ZONE-CENTRE PHONON SHIFT AND WIDTH WITH ELECTRON RELAXATION

A zone-centre optical phonon in a metal shifts the electron energies periodically. Electrons that relax at a finite rate follow this shift with a delay, and the delay both raises the phonon frequency above its adiabatic value and damps the vibration. The problems below derive the two effects and apply them to model wiring layers made of graphene sheets with calcium or potassium between them.

Conventions and premises

All oscillating quantities vary as exp(−iωt). The lattice displacement u is the same in every cell, M is the mass of the mode per cell, and ω_A is the adiabatic phonon frequency, reached when the electrons follow the lattice without delay. The displacement is measured as x = u/ℓ with ℓ = √(ħ/(2Mω_A)). To first order, x changes the energy of the electron state k by g_k x, so the vertex g_k is an energy.

N is the density of states at the Fermi level per cell, both spins included. Angle brackets denote the average over the Fermi surface. N and these averages are taken as constant over the thermal width of the Fermi edge. Sums over states include spin and are taken per cell. Transitions between bands are assumed to follow the lattice without delay.

PROBLEM 1. How do the occupations respond?

The electrons relax with a single time τ towards the Fermi function of the momentary energies, and this relaxation conserves their number. Find the change δf_k of the occupation.

Solution

A uniform displacement conserves k. Within one band it therefore moves the energy of a state without changing its occupation, and δf_k changes through relaxation alone.

The target of the relaxation is the Fermi function f₀ taken at the energy ε_k + g_k x, with the chemical potential shifted by δμ. To first order the target differs from f₀(ε_k) by f₀′(g_k x − δμ), where f₀′ = df₀/dε is negative. The rate equation is

dδf_k/dt = −[δf_k − f₀′(g_k x − δμ)]/τ.

With the time factor exp(−iωt) this becomes

(1 − iωτ) δf_k = f₀′(g_k x − δμ).

Summing over all states must give zero on the left, because the number of electrons is conserved. The right side then requires δμ = ⟨g⟩x. For a vertex of zero Fermi-surface average the chemical potential stays put, and

δf_k = f₀′ g_k x/(1 − iωτ).

The factor 1/(1 − iωτ) is a memory. It equals the integral of exp(−t/τ) exp(iωt)/τ over all delays t from 0 to infinity, so the occupation reflects the displacement of the recent past, weighted over a time τ.

PROBLEM 2. What is the phonon self-energy?

The electrons act back on the lattice through the sum of g_k δf_k. Define the self-energy Π(0,ω) by setting this sum equal to Π(0,ω)x, where the first argument is the zero wave vector. Evaluate it for ⟨g⟩ = 0.

Solution

Since −f₀′ integrates to 1 over energy, the sum of f₀′ g_k² over all states is −N⟨g²⟩. Hence

Π(0,ω) = −N⟨g²⟩/(1 − iωτ) = −N⟨g²⟩ i/(ωτ + i).

The second form follows on multiplying numerator and denominator by i.

Two limits fix the meaning:

• ωτ → 0: Π → −N⟨g²⟩. The electrons follow the lattice and soften it. This is the adiabatic value.
• ωτ → ∞: Π → 0. The occupations stay frozen, and the softening is lost.

If the average of the vertex is not zero, the shift δμ = ⟨g⟩x from Problem 1 replaces ⟨g²⟩ by ⟨g²⟩ − ⟨g⟩². A vertex that is the same for all states at the Fermi level thus gives no response at zero wave vector.

PROBLEM 3. Separate the real and imaginary parts

Write P = N⟨g²⟩ and s = ωτ. Find the change of Π relative to its adiabatic value.

Solution

Subtracting the adiabatic value −P gives

Π + P = P[1 − 1/(1 − is)] = −iPs/(1 − is).

Multiplying numerator and denominator by 1 + is yields

Π + P = P(s² − is)/(1 + s²).

The real part is positive and the imaginary part is negative. The next problem shows that they are a hardening and a damping.

PROBLEM 4. From the self-energy to the spectral line

Let K be the stiffness per cell at frozen occupations, including the second-order changes of the electron energies and the transitions between bands. Find the phonon frequency to first order in P/(ħω_A).

Solution

The energy change of state k per unit length is g_k/ℓ, so the electrons add the force −Πx/ℓ. Newton's law for the mode reads

−Mω²ℓx = −Kℓx − Πx/ℓ.

Dividing by −Mℓx and using 1/(Mℓ²) = 2ω_A/ħ gives

ω² = K/M + (2ω_A/ħ) Π(0,ω).

The adiabatic frequency belongs to Π = −P, so ω_A² = K/M − 2ω_A P/ħ. Eliminating K leaves

ω² − ω_A² = (2ω_A/ħ)[Π(0,ω) + P].

The left side is (ω − ω_A)(ω + ω_A). To first order the sum ω + ω_A may be replaced by 2ω_A, and Π may be evaluated at ω_A. With s = ω_Aτ from here on,

ħω = ħω_A + δ − iγ,
δ = P s²/(1 + s²),
γ = P s/(1 + s²).

The positive δ raises the phonon energy above the adiabatic value. The term −iγ makes the amplitude decay as exp(−γt/ħ).

To see that γ is the half width, consider a driven mode at energy E near the resonance. Its response is proportional to 1/(ħω_A + δ − iγ − E). The imaginary part of this is γ/[(ħω_A + δ − E)² + γ²], which falls to half its peak value at a distance γ from the centre. So γ is the half width at half maximum, and the full width is 2γ.

PROBLEM 5. When is the line broadest?

Keep ω_A and P fixed and vary τ. Find the largest width and the hardening that goes with it.

Solution

The derivative of s/(1 + s²) with respect to s is (1 − s²)/(1 + s²)². It is positive below s = 1 and negative above. The width therefore peaks at ω_Aτ = 1, where

γ = P/2 and δ = P/2.

The hardening has no such peak. It grows steadily with τ from 0 towards P.

The expression for γ keeps its value when s is replaced by 1/s. Every width below the maximum thus belongs to two relaxation times, one on each side of the peak. The hardening tells them apart: its two values are different and add up to P.

PROBLEM 6. Read the relaxation time from a line

In a made-up exercise, a line lies δ = 4 meV above a known adiabatic energy of 200 meV, and its half width from electron relaxation is γ = 2 meV. Find τ and P.

Solution

Dividing the two results of Problem 4 gives δ/γ = ω_Aτ. Adding their squares gives δ² + γ² = P²s²/(1 + s²) = Pδ. Therefore

τ = δ/(γω_A),
P = (δ² + γ²)/δ.

The readings yield ω_Aτ = 2.00, τ = 6.58 fs and P = 5.00 meV. The line lies on the long-time side of the width maximum.

PROBLEM 7. Vertex and density of states of a doped graphene sheet

Model a doped graphene sheet by two cones, or valleys, with energy ε = ħv|k|, where k is measured from the tip of the cone. The displacement x shifts one cone sideways by κx in k-space and the other by −κx. Find ⟨g⟩, ⟨g²⟩ and N for n electrons per cell in the cones and a cell area A.

Solution

In the first valley the shifted energy is ħv|k − κx|. Its first-order change is −ħvκx cos θ, where θ is the angle between k and the shift. With G = ħvκ the vertex is −G cos θ in this valley and +G cos θ in the other. Averaging over the Fermi circles gives

⟨g⟩ = 0 and ⟨g²⟩ = G²/2.

The vertex meets the condition of Problem 2.

Two spins and two valleys give four states per allowed k. Filling the cones up to the Fermi wave number k_F takes n = A k_F²/π electrons per cell. With E_F = ħvk_F this is n = A E_F²/(πħ²v²). Its derivative with respect to E_F is the density of states,

N = 2E_F A/(πħ²v²) = 2√(An/π)/(ħv).

At fixed G, v and A, the strength P = NG²/2 therefore grows as the square root of the electron number n.

PROBLEM 8. Compare CaC₆ and KC₈ wiring layers

Two model wiring layers consist of graphene sheets with donor atoms between them, one with the composition CaC₆ and one with KC₈. Each sheet is described by the cones of Problem 7, and the periodic potential of the donors is left out. The model counts two available electrons per Ca and one per K, and a fraction of these enters the cones.

The following parameters are assumed, with equal values for both layers:

• transferred fraction: 0.25
• cell area A, with two carbon atoms per cell: 5 Å²
• cone velocity v: 10⁶ m/s
• vertex amplitude G: 0.3 eV
• adiabatic phonon energy ħω_A: 0.2 eV
• relaxation time τ: 5 fs

Find the hardening and the half width in both layers. Then decide whether a different relaxation time in the KC₈ layer could make its line as broad as that of the CaC₆ layer.

Solution

Step 1: count electrons. A cell with two carbon atoms has one third of a Ca atom or one quarter of a K atom. Multiplying by the available electrons and by the transferred fraction gives n = 0.167 for CaC₆ and n = 0.0625 for KC₈. The ratio is 8/3.

Step 2: insert the results. Both layers share ω_Aτ = 1.52, which lies above the width maximum at 1.

Quantity | CaC₆ model | KC₈ model
N in states per eV and cell | 0.156 | 0.0958
P = N⟨g²⟩ in meV | 7.04 | 4.31
Hardening δ in meV | 4.91 | 3.01
Half width γ in meV | 3.23 | 1.98

At equal τ, both the hardening and the width are larger in the CaC₆ model by the factor √(8/3) = 1.63. This factor comes from the electron count. It does not depend on the values chosen for v, A, G, ω_A, τ or the transferred fraction, as long as the two layers share them.

Step 3: vary τ in the KC₈ layer. By Problem 5 its half width cannot exceed P/2 = 2.16 meV in this model. The CaC₆ layer has 3.23 meV at its assumed relaxation time. No choice of τ in the KC₈ layer closes the gap.

Step 4: find how far this conclusion reaches. The CaC₆ line is broader than any KC₈ line if its own s = ω_Aτ satisfies

s/(1 + s²) > √(3/8)/2.

This is the same as s² − 2√(8/3) s + 1 < 0, so s must lie between √(8/3) − √(5/3) and √(8/3) + √(5/3). For the assumed phonon energy, the relaxation time of the CaC₆ layer must lie between 1.13 fs and 9.62 fs. Outside this window, a KC₈ layer with ω_Aτ near 1 can have the broader line.

The relaxation time τ is varied in the plot of the half width γ for both layers, with the transferred fraction 0.25, A = 5 Å², v = 10⁶ m/s, G = 0.3 eV and ħω_A = 0.2 eV held fixed. The CaC₆ curve lies above the horizontal line, which marks the largest KC₈ half width, only between the two vertical lines at 1.13 fs and 9.62 fs. At equal τ it is above the KC₈ curve everywhere.

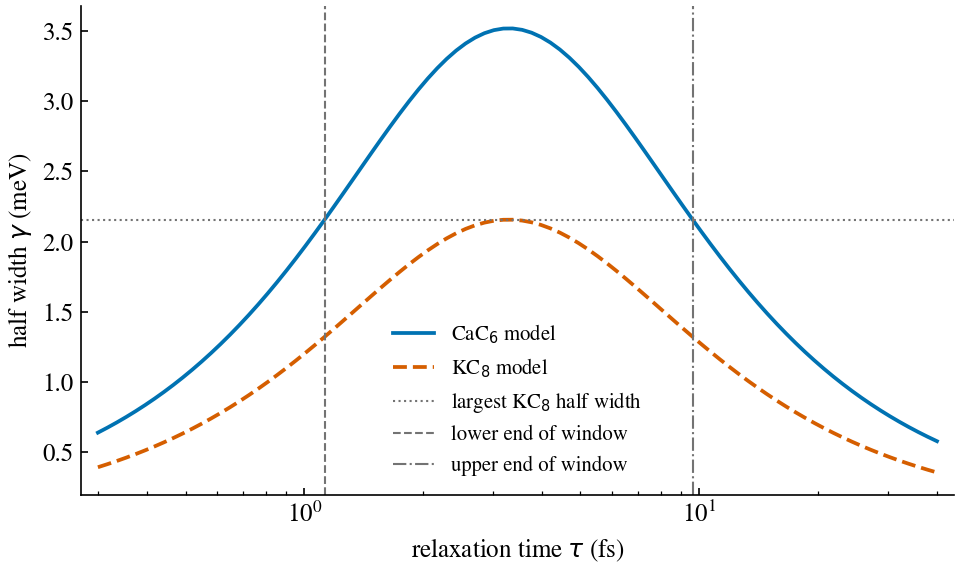

Step 5: check the first-order formulas. Measure time in units of 1/ω_A and write b = 2P/(ħω_A). Let y = bΠx/P be the scaled electron force term. Newton's law and the relaxation equation become

d²x/dt² = −(1 + b)x − y,
dy/dt = −(y + bx)/s.

Solutions of the form exp(zt) require

(z² + 1 + b)(z + 1/s) − b/s = 0.

The cubic has a real root z₀ between −1/s and 0. The other two roots are −Γ ± iΩ. The sum of all three roots is −1/s and their product is −1/s, so

Γ = (1/s + z₀)/2,
Ω² = −1/(sz₀) − Γ².

For the CaC₆ model the hardening ħω_A(Ω − 1) is 4.97 meV and the half width ħω_AΓ is 3.17 meV. They differ from the first-order values in the table by 1.2 and 2.0 percent.

In this model the comparison rests on two quantities. The electron count sets the scale P of both effects, and the product ω_Aτ sets the ratio of each effect to P.